# Reading a permittivity ratio from band edges

An electron leaving the emitter of a two-layer gate stack meets a barrier whose shape depends on how the layers divide the applied voltage. That division contains a material parameter, which can be recovered from the band edges alone.

Consider a model stack of 0.7 nm of a material close to aluminium oxide (layer 1, on the emitter side) and 2.9 nm of one close to zirconium oxide (layer 2). Let $V_1$ and $V_2$ be the voltage drops across them, $t_1$ and $t_2$ their thicknesses, and $\varepsilon_1$ and $\varepsilon_2$ their relative permittivities. With no charge at the interface, the electric displacement is continuous:

$$\frac{\varepsilon_1V_1}{t_1}=\frac{\varepsilon_2V_2}{t_2}
\quad\Rightarrow\quad
\frac{\varepsilon_2}{\varepsilon_1}=\frac{V_1}{V_2}\,\frac{t_2}{t_1}.$$

Both drops appear below as vertical distances. The height of the green wedge is the fall of the band edge through layer 1; that of the blue wedge is the fall through layer 2.

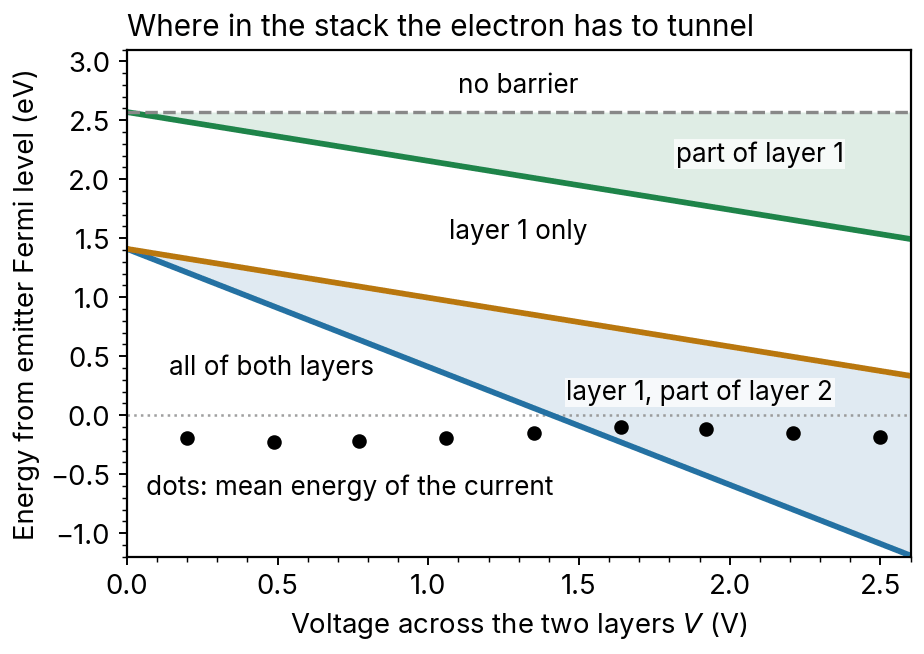

## From wedges to permittivities

Measure both wedges at the right-hand edge of the plot. The green height divided by the blue height is about 0.71, so

$$\frac{\varepsilon_2}{\varepsilon_1}\approx0.71\times\frac{2.9}{0.7}\approx2.9.$$

The model's inputs, 26.0 and 8.88, have a ratio of 2.93. Only the ratio can be found this way: multiplying both permittivities by the same factor leaves every line in place.

The solid lines carry different information. The blue line marks the far end of the stack, where the whole voltage has been dropped. Its slope is therefore $-1$ eV/V for any pair of permittivities, and its crossing with the dotted Fermi level gives the zero-bias barrier of layer 2. The orange and green lines both fall by $V_1$, so their common slope holds the permittivity ratio.

Both wedges close to a point at $V=0$, which is why one pair of heights suffices. A fixed sheet of charge at the interface would add a constant to $V_1$ and subtract it from $V_2$. The heights would then mislead, but the slopes would still give the correct ratio.

The orange slope also yields a prediction. Extended beyond the plot, the line reaches the Fermi level at

$$V\approx\frac{1.41}{0.415}\approx3.4\ \text{V}.$$

There, layer 2 would cease to be a barrier for electrons at the Fermi level, leaving only layer 1 to tunnel through. The field in layer 1 would be about $1.41\ \text{V}/0.7\ \text{nm}\approx20$ MV/cm. Most dielectrics fail before 10 MV/cm, a limit this stack already passes near 1.7 V; the model ignores breakdown.

Run time: the calculation behind this needed 0.09 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
